\section*{Response of the pyramid-to-dome transition of Ge on Si(001)}

Pure Ge islands grow on a Ge wetting layer on Si(001) at 600\,$^\circ$C, each as a shallow pyramid or a steeper dome. Let $V_t$ be the volume above which the dome has the lower energy, and $J$ the drop of the island chemical potential at that volume. In which direction, and by how much, do $V_t$ and $J$ move under each of the following changes, made one at a time?

\begin{itemize}
\item[A.] The deposit is diluted with Si to a Ge fraction $x=0.8$.
\item[B.] An adsorbate lowers all surface energies by 10\,\%.
\item[C.] An adsorbate lowers the surface energy of the dome alone by 1\,\%.
\item[D.] The fraction of its strain energy that the dome releases rises by 0.03.
\item[E.] The temperature rises by 100\,K.
\end{itemize}

\subsection*{The model}

The islands are isolated, free of dislocations and uniform in composition. Each shape keeps its proportions as it grows, and an island takes the shape of lower energy at its volume $V$. Surface energies are taken as independent of strain and of wetting-layer thickness, and edges carry no energy. Measured from the same volume of material in the flat strained layer, the energy of a pyramid ($i=P$) or dome ($i=D$) is
\begin{equation}
E_i=a_iV^{2/3}-b_iV .
\label{eq:energy}
\end{equation}

The first term is the cost of surface. An island exposes an area $s_iV^{2/3}$ with surface energy $\gamma_i$ and covers an area $c_iV^{2/3}$ of wetting layer with surface energy $\gamma_w$, so
\begin{equation}
a_i=\gamma_i s_i-\gamma_w c_i .
\label{eq:a}
\end{equation}
A square pyramid of base side $L$ and facet slope $t$ has $V=tL^3/6$. The dome is modelled as a spherical cap of base radius $R$ and height $qR$, with $V=\pi q(3+q^2)R^3/6$. Hence
\begin{equation}
\begin{aligned}
c_P&=(6/t)^{2/3}, & s_P&=c_P\sqrt{1+t^2},\\
c_D&=\pi\left[\frac{6}{\pi q(3+q^2)}\right]^{2/3}, & s_D&=c_D\,(1+q^2).
\end{aligned}
\end{equation}

The second term is the elastic gain. Define the misfit as $\varepsilon=1-l_s/l_f$, with $l_s$ and $l_f$ the unstrained lattice parameters of substrate and film. The flat film has in-plane strain $-\varepsilon$ and, being free of normal stress, a normal strain $2C_{12}\varepsilon/C_{11}$. In linear elasticity it stores an energy $M\varepsilon^2$ per volume. An island is taken to release a fixed fraction $r_i$ of this:
\begin{equation}
b_i=r_iM\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:b}
\end{equation}

\subsection*{Transition volume and jump}

Let the dome cost more surface and release more strain energy, so that $\Delta a=a_D-a_P$ and $\Delta b=b_D-b_P$ are positive. Then
\begin{equation}
E_D-E_P=\Delta b\,V^{2/3}\left(\frac{\Delta a}{\Delta b}-V^{1/3}\right)
\end{equation}
changes from positive to negative at
\begin{equation}
V_t=\left(\frac{\Delta a}{\Delta b}\right)^3 .
\label{eq:vt}
\end{equation}
The common energy there is $V_t^{2/3}(a_Pb_D-a_Db_P)/\Delta b$. Both shapes therefore lie below the flat layer at the transition if
\begin{equation}
a_P/b_P<a_D/b_D .
\label{eq:cond}
\end{equation}

The chemical potential per volume is $\mu_i=dE_i/dV=\tfrac23a_iV^{-1/3}-b_i$. Since $\Delta a\,V_t^{-1/3}=\Delta b$, its drop at the transition is
\begin{equation}
J=\mu_P(V_t)-\mu_D(V_t)=\Delta b-\tfrac23\Delta b=\frac{\Delta b}{3}.
\label{eq:jump}
\end{equation}
Moving a small volume $dV$ from a pyramid to a dome, both of volume $V_t$, lowers the total energy by $J\,dV$. Thus $J$ is the driving force for the dome to grow at the pyramid's expense.

\subsection*{The reference case}

For Ge we use the compiled values $C_{11}=129$\,GPa and $C_{12}=48$\,GPa (R{\aa}sander 2015), and for Si 165.64\,GPa and 63.94\,GPa (Oses 2018), all taken as independent of temperature. They give $M_{\rm Ge}=141$\,GPa and $M_{\rm Si}=180$\,GPa.

The assumed parameters are a misfit $\varepsilon=0.04$ at the growth temperature, a common surface energy $\gamma_P=\gamma_D=\gamma_w=\gamma=1$\,J/m$^2$, shapes with $t=0.2$ and $q=0.4$, released fractions $r_P=0.2$ and $r_D=0.35$, and a volume per atom $\Omega=0.023$\,nm$^3$. The results below belong to this model.

The coefficients are $a_P=0.191$ and $a_D=0.662$\,J/m$^2$, and $b_P=45.2$ and $b_D=79.1$\,MPa, which satisfy Eq.~\eqref{eq:cond}. The transition lies at $V_t=2675$\,nm$^3$, where the pyramid has a base side of 43.1\,nm. The jump is $J=70.5$\,meV/nm$^3$, or $J\Omega=1.62$\,meV per atom.

\subsection*{Prediction by reasoning}

To first order, Eqs.~\eqref{eq:vt} and \eqref{eq:jump} give
\begin{equation}
\delta\ln V_t=3\,\delta\ln\Delta a-3\,\delta\ln\Delta b,\qquad
\delta\ln J=\delta\ln\Delta b .
\label{eq:response}
\end{equation}
A surface change thus moves $V_t$ and leaves $J$ fixed. An elastic change moves them in opposite directions, with three times the logarithmic effect on $V_t$.

\paragraph{A. Dilution.} Assume that layer and islands share the Ge fraction $x$, that the misfit is $x\varepsilon$, that $M(x)=xM_{\rm Ge}+(1-x)M_{\rm Si}$, and that $a_i$ and $r_i$ are unchanged. Then $\Delta b\propto x^2M(x)$. Adding Si reduces the misfit but stiffens the film. The misfit wins, because at $x=1$ the slope $d\ln\Delta b/dx=3-M_{\rm Si}/M_{\rm Ge}=1.72$ is positive. Pyramids survive to larger volumes and the jump shrinks, with $\delta\ln V_t=1.03$.

\paragraph{B. All surfaces.} By Eq.~\eqref{eq:a}, $\Delta a$ falls by the same fraction as the surface energies. Domes appear earlier, with $\delta\ln V_t=3\,\delta\gamma/\gamma=-0.300$, and the jump stays the same.

\paragraph{C. Dome surface.} The change acts on the whole exposed area of the dome, whereas $\Delta a$ is a difference of excess areas. It is therefore amplified:
\begin{equation}
\delta\ln\Delta a=\Lambda\,\frac{\delta\gamma_D}{\gamma},\qquad
\Lambda=\frac{\gamma s_D}{\Delta a}=10.2.
\end{equation}
Domes again appear earlier, with $\delta\ln V_t=-0.306$ and an unchanged jump.

\paragraph{D. Dome relaxation.} With the $a_i$ held fixed, $\delta\ln\Delta b=\delta r_D/(r_D-r_P)$. The increment counts against the difference between the two released fractions. The jump grows and the transition volume falls, with $\delta\ln V_t=-0.600$.

\paragraph{E. Temperature.} Hold composition, $a_i$ and $r_i$ fixed, so that temperature acts through the misfit. The compiled linear expansion coefficients at 293\,K, $\alpha_{\rm Ge}=5.7$ and $\alpha_{\rm Si}=2.6$\,ppm/K (Kaye and Laby, NPL), are assumed to hold at the growth temperature. With $\Delta\alpha=\alpha_{\rm Ge}-\alpha_{\rm Si}$, the definition of the misfit gives $d\varepsilon/dT=(1-\varepsilon)\Delta\alpha$, which is positive. Heating raises the jump and lowers the transition volume, with $\delta\ln V_t=-6\,\delta\varepsilon/\varepsilon=-0.0446$.

\subsection*{Calculation for the finite changes}

Let primes mark the changed state, and write $f=\Delta a'/\Delta a$ and $g=\Delta b'/\Delta b$. Then
\begin{equation}
V_t'/V_t=(f/g)^3,\qquad J'/J=g .
\label{eq:finite}
\end{equation}
In each case one factor differs from unity:
\begin{equation}
\begin{aligned}
g_{\rm A}&=x^2M(x)/M_{\rm Ge}, & f_{\rm B}&=1+\delta\gamma/\gamma,\\
f_{\rm C}&=1+\Lambda\,\delta\gamma_D/\gamma, & g_{\rm D}&=1+\delta r_D/(r_D-r_P),\\
g_{\rm E}&=\left[1-(1-\varepsilon)e^{-\Delta\alpha\,\delta T}\right]^2/\varepsilon^2 .
\end{aligned}
\end{equation}
The table compares the predicted ratios, which are the exponentials of the first-order changes in Eq.~\eqref{eq:response}, with those calculated from Eq.~\eqref{eq:finite}.

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & \multicolumn{2}{c}{$V_t'/V_t$} & \multicolumn{2}{c}{$J'/J$} & $V_t'$ & $J'$\\
Change & pred. & calc. & pred. & calc. & (nm$^3$) & (meV/nm$^3$)\\
\hline
A. Dilution & 2.81 & 3.25 & 0.708 & 0.675 & 8686 & 47.6\\
B. All surfaces & 0.741 & 0.729 & 1 & 1 & 1950 & 70.5\\
C. Dome surface & 0.736 & 0.724 & 1 & 1 & 1937 & 70.5\\
D. Dome relaxation & 0.549 & 0.579 & 1.221 & 1.200 & 1548 & 84.7\\
E. Temperature & 0.956 & 0.957 & 1.015 & 1.015 & 2558 & 71.6\\
\hline
\end{tabular}
\end{center}

All five changes keep $\Delta a$ and $\Delta b$ positive and preserve Eq.~\eqref{eq:cond}, and each predicted sign is confirmed. Dilution gives the largest shift of $V_t$, which the first-order rule underestimates, and heating gives the smallest. Lowering the dome's surface energy by 1\,\% moves $V_t$ about as far as lowering all surface energies by 10\,\%.

The pair $(V_t,J)$ separates surface causes from elastic ones, since $\Delta b=3J$ and $\Delta a=3JV_t^{1/3}$. The surface changes B and C conserve $J$, while the elastic changes A, D and E conserve $V_tJ^3=\Delta a^3/27$. After the dilution A, multiplying all surface energies by 0.675 would restore the original transition volume, but the jump would remain at 47.6\,meV/nm$^3$.

The jump $J$ is plotted against $V_t$ on logarithmic axes, where the two kinds of change follow straight lines that cross at the reference case, $V_t=2675$\,nm$^3$ and $J=70.5$\,meV/nm$^3$. The elastic changes hold $\Delta a=0.471$\,J/m$^2$ fixed and lie on the line of slope $-1/3$, with D and E at smaller volumes than the reference and A at a much larger one. The surface changes B and C hold $\Delta b=33.9$\,MPa fixed and lie on the horizontal line, where they nearly coincide.

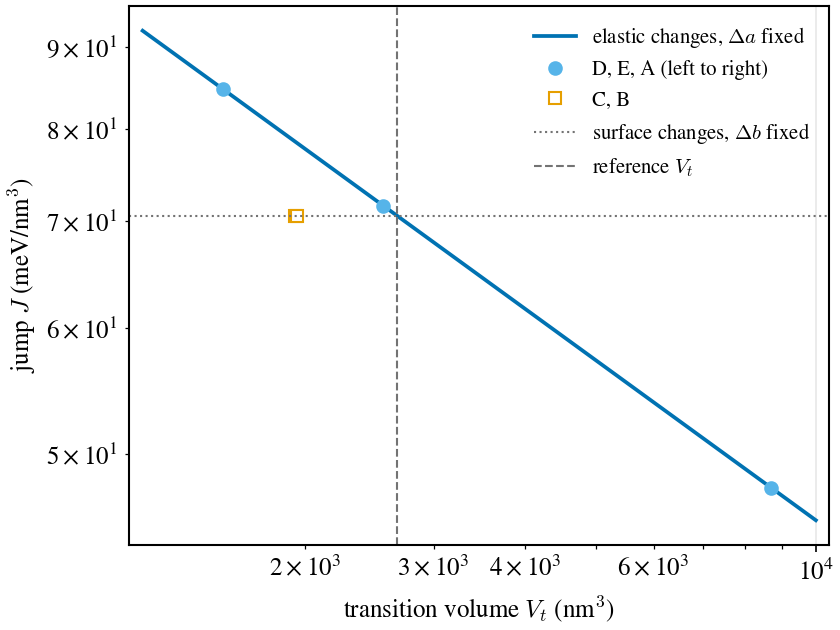

